# Mirror equivalence of a tri-gate body and a gate-all-around body

**Lecturer:** Take a tri-gate body of width $W$ and height $H$. It fills $-W/2<x<W/2$, $0<y<H$, with the gate on both sides and the top, and with zero normal field along the bottom. I claim that its potential is the upper half of the potential in a gate-all-around body of width $W$ and height $2H$, which fills $-H<y<H$. Its charge per length is half as large.

**Student:** One body has three gated faces and the other has four. What exactly do they share?

**Lecturer:** These are the premises.

1. The potential $\phi(x,y)$ doesn't vary along the channel. The body has uniform permittivity $\varepsilon$, and $\varepsilon\nabla^2\phi=-\rho$.
2. The charge density $\rho(\phi;x,y)$ depends on the potential at the same point and, through the doping, on position. It doesn't increase when $\phi$ increases.
3. The charge law of the larger body is mirrored: $\rho(\phi;x,-y)=\rho(\phi;x,y)$. For $y>0$ it is the charge law of the tri-gate body.
4. Every gated face obeys the same condition. With $\partial_n$ the derivative along the outward normal, it is either
$$\varepsilon\,\partial_n\phi=C\,(V-\phi),\qquad C>0,$$
or the fixed-potential form $\phi=V$. Here $C$ is the insulator capacitance per area, and $V$ is the gate voltage minus the flat-band voltage. Both bodies have the same $C$ and $V$.
5. At the tri-gate bottom, $E_y=-\partial_y\phi=0$ on the body side.
6. The potentials are regular enough for Gauss's law and the divergence theorem to apply.

**Student:** Premise 2 looks convenient. Does any semiconductor charge law satisfy it?

**Lecturer:** Take fixed dopants and Boltzmann carriers with constant quasi-Fermi levels across the section. With $V_T=k_BT/q$, net doping $N$ and positive constants $p_0,n_0$,
$$\rho=q\left(p_0e^{-\phi/V_T}-n_0e^{\phi/V_T}+N\right),$$
$$\frac{\partial\rho}{\partial\phi}=-\frac{q}{V_T}\left(p_0e^{-\phi/V_T}+n_0e^{\phi/V_T}\right)<0 .$$
So this law satisfies it.

## Building the larger solution

**Lecturer:** Let $\phi_T$ solve the tri-gate problem. Reflect it:
$$\tilde\phi(x,y)=\phi_T(x,|y|),\qquad -H<y<H .$$

**Student:** An absolute value can put a kink at $y=0$. A kink in the potential is a sheet of charge, and the larger body has no such sheet.

**Lecturer:** That is where premise 5 enters. For $y>0$, $\tilde\phi$ satisfies Poisson's equation because $\phi_T$ does. For $y<0$, two derivatives in $y$ give two factors of $-1$, so $\nabla^2\tilde\phi(x,y)=\nabla^2\phi_T(x,-y)$. By premise 3 the charge density there also equals its value at the mirror point. Poisson's equation therefore holds in both halves.

Now take a small box across $y=0$ and cut it along that line. Gauss's law holds for each part. The normal field on the cut is zero from above by premise 5, and zero from below by reflection. Adding the two parts leaves the flux through the outer walls equal to the volume charge inside. No sheet charge is present.

**Student:** And if the bottom field is some $E_0\ne0$?

**Lecturer:** Then $E_y=E_0$ just above the line and $-E_0$ just below it. Gauss's law gives a sheet density
$$\sigma=\varepsilon\left[E_0-(-E_0)\right]=2\varepsilon E_0 .$$
The reflected potential then belongs to a larger body with this extra sheet at its midplane. It solves the original, sheet-free problem when $E_0=0$ all along the bottom.

The gate conditions remain. The upper halves of the side faces and the top face inherit them directly. Reflection carries the outward normal of each of these faces to the outward normal of its image, so the lower halves and the bottom face obey them too. Hence $\tilde\phi$ solves the complete gate-all-around problem.

**Student:** The insulator has a thickness. Doesn't its own cut at $y=0$ matter?

**Lecturer:** Premise 4 replaces the insulator by a local capacitance, so the body section is the whole cut. If the insulator is instead treated as a region with its own potential, the box argument also requires zero normal field on the insulator's part of the cut.

## Why it is the solution

**Student:** You have found one symmetric solution. The larger body might have another one that isn't symmetric.

**Lecturer:** Suppose $\phi_1$ and $\phi_2$ both solve the gate-all-around problem, and set $u=\phi_1-\phi_2$. Subtract their Poisson equations, multiply by $u$ and integrate over the section:
$$\varepsilon\int u\nabla^2u\,dA=-\int(\phi_1-\phi_2)\,[\rho(\phi_1)-\rho(\phi_2)]\,dA\ \ge 0 .$$
The sign follows from premise 2, since the two factors never have the same sign. The identity $\nabla\cdot(u\nabla u)=|\nabla u|^2+u\nabla^2u$ and the divergence theorem turn the left side into
$$\varepsilon\oint u\,\partial_nu\,ds-\varepsilon\int|\nabla u|^2dA .$$
Subtracting the gate conditions gives $\varepsilon\,\partial_nu=-Cu$ or $u=0$. The boundary term is therefore $-\oint Cu^2ds$ or zero, and neither is positive. A sum of two non-positive terms can be non-negative only if both vanish. So $\nabla u=0$, and $u$ is constant. Its boundary value is zero in either form of the gate condition, hence $u=0$ everywhere.

The gate-all-around potential $\phi_G$ is thus $\tilde\phi$, and
$$\boxed{\phi_T(x,y)=\phi_G(x,y),\qquad 0\le y\le H.}$$

For the charge per length, split the larger section at $y=0$ and substitute $y\to-y$ in the lower half:
$$Q_G=\int_{y>0}\rho\,dA+\int_{y<0}\rho\,dA=2\int_{y>0}\rho\,dA=2Q_T,$$
$$\boxed{Q_T=\tfrac12Q_G.}$$

## A fin, calculated in two ways

**Student:** I'd like a check that doesn't use the mirror to calculate the second body.

**Lecturer:** Take an SOI fin 8 nm wide and 30 nm high, with zero normal field at its bottom as a premise. Its partner has the same width and is 60 nm high. Use a model charge law
$$\rho=-\varepsilon\phi/\lambda^2,$$
which decreases with $\phi$. The assumed parameters are a screening length $\lambda=$ 5 nm, a relative permittivity of 12, and a fixed potential $V=$ 10 mV on all gated faces.

Measure lengths in $\lambda$ and potential in $V$: $X=x/\lambda$, $Y=y/\lambda$, $v=\phi/V$, $a=W/\lambda$, $b=H/\lambda$. Poisson's equation becomes $\nabla^2v=v$, with $v=1$ on gated faces.

For the tri-gate body, the function $\cosh X/\cosh(a/2)$ solves the equation and equals 1 on the sides. The remainder must vanish on the sides, have zero slope at $Y=0$, and repair the top. So
$$v_T=\frac{\cosh X}{\cosh(a/2)}+\sum_{n=0}^{\infty}c_n\cos(k_nX)\frac{\cosh(g_nY)}{\cosh(g_nb)},$$
$$k_n=\frac{(2n+1)\pi}{a},\qquad g_n=\sqrt{1+k_n^2}.$$
Setting $v_T=1$ at $Y=b$ and projecting on $\cos(k_nX)$ gives
$$c_n=\frac2a\int_{-a/2}^{a/2}\left[1-\frac{\cosh X}{\cosh(a/2)}\right]\cos(k_nX)\,dX$$
$$=\frac{4(-1)^n}{a}\left[\frac1{k_n}-\frac{k_n}{g_n^2}\right]=\frac{4(-1)^n}{a\,k_n\,g_n^2}.$$

**Student:** And the larger body?

**Lecturer:** Expand that one in the other direction. Start from a function that equals 1 on the top and bottom, then repair the sides:
$$v_G=\frac{\cosh Y}{\cosh b}+\sum_{m=0}^{\infty}d_m\cos(q_mY)\frac{\cosh(p_mX)}{\cosh(p_ma/2)},$$
$$q_m=\frac{(2m+1)\pi}{2b},\quad p_m=\sqrt{1+q_m^2},\quad d_m=\frac{2(-1)^m}{b\,q_m\,p_m^2}.$$
The coefficient follows from the previous one by replacing the width $a$ with the full height $2b$.

The charge per length is $Q=-\varepsilon V S$, where $S=\int v\,dX\,dY$. The integral of $\cos(k_nX)$ over the width is $2(-1)^n/k_n$, and that of $\cosh(g_nY)/\cosh(g_nb)$ over $0<Y<b$ is $\tanh(g_nb)/g_n$. Thus
$$S_T=2b\tanh\frac a2+\sum_{n=0}^{\infty}\frac{8\tanh(g_nb)}{a\,k_n^2\,g_n^3}.$$
The same integrations over the full larger section give
$$S_G=2a\tanh b+\sum_{m=0}^{\infty}\frac{8\tanh(p_ma/2)}{b\,q_m^2\,p_m^3}.$$
Since $\tanh$ is below 1 and $g_n>k_n$, $p_m>q_m$, the terms of the charge sums are bounded by constants times $k_n^{-5}$ and $q_m^{-5}$. The sums converge, and finite partial sums supply the numbers.

Evaluate the potentials at the bottom centre of the fin, and at a point 2 nm from the vertical centreline and 25 nm above the bottom:

| Quantity | Tri-gate | Gate-all-around |
|---|---:|---:|
| Potential at $x=y=0$ (mV) | 7.4770 | 7.4770 |
| Potential at the upper point (mV) | 8.2881 | 8.2881 |
| Body charge per length (C/m) | −8.596 × 10⁻¹² | −1.719 × 10⁻¹¹ |

The potentials agree, and the charge ratio $Q_T/Q_G$ is 0.5000. The charges are negative because $V$ is positive.

Do the two potentials also agree along the whole vertical centreline of the fin? The plot shows both at $x=0$ for $W=$ 8 nm, $H=$ 30 nm, $\lambda=$ 5 nm and $V=$ 10 mV. The tri-gate points lie on the upper half of the gate-all-around curve, which is symmetric about $y=0$ and has zero slope there.

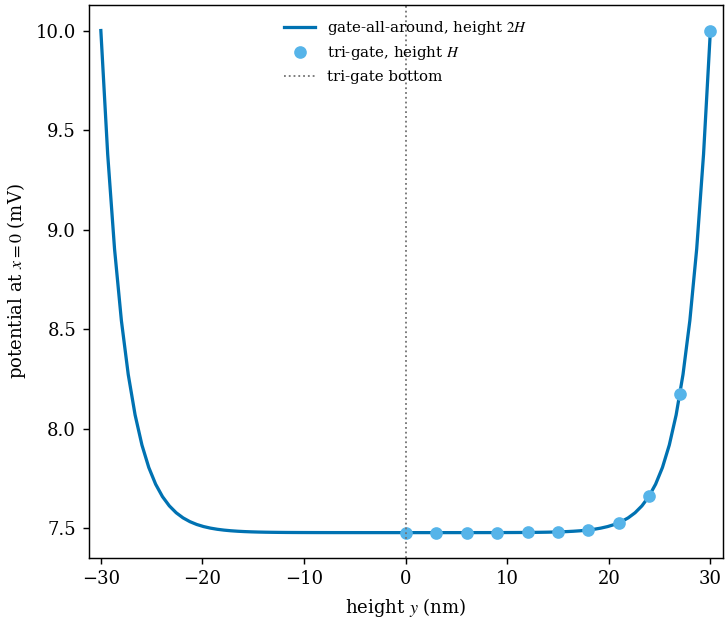

**Student:** Twice the area, twice the charge. Couldn't I simply use a gate-all-around body of the original height $H$?

**Lecturer:** Replace $b$ by $b/2$ in $S_G$ to test that. The model then gives −8.726 × 10⁻¹² C/m, whose magnitude is 1.5 % above the tri-gate value. That body has a gated bottom where the fin has zero normal field. The partner of the 30 nm fin is the 60 nm high body, and half of its charge, −8.596 × 10⁻¹² C/m, is the charge per length of the fin.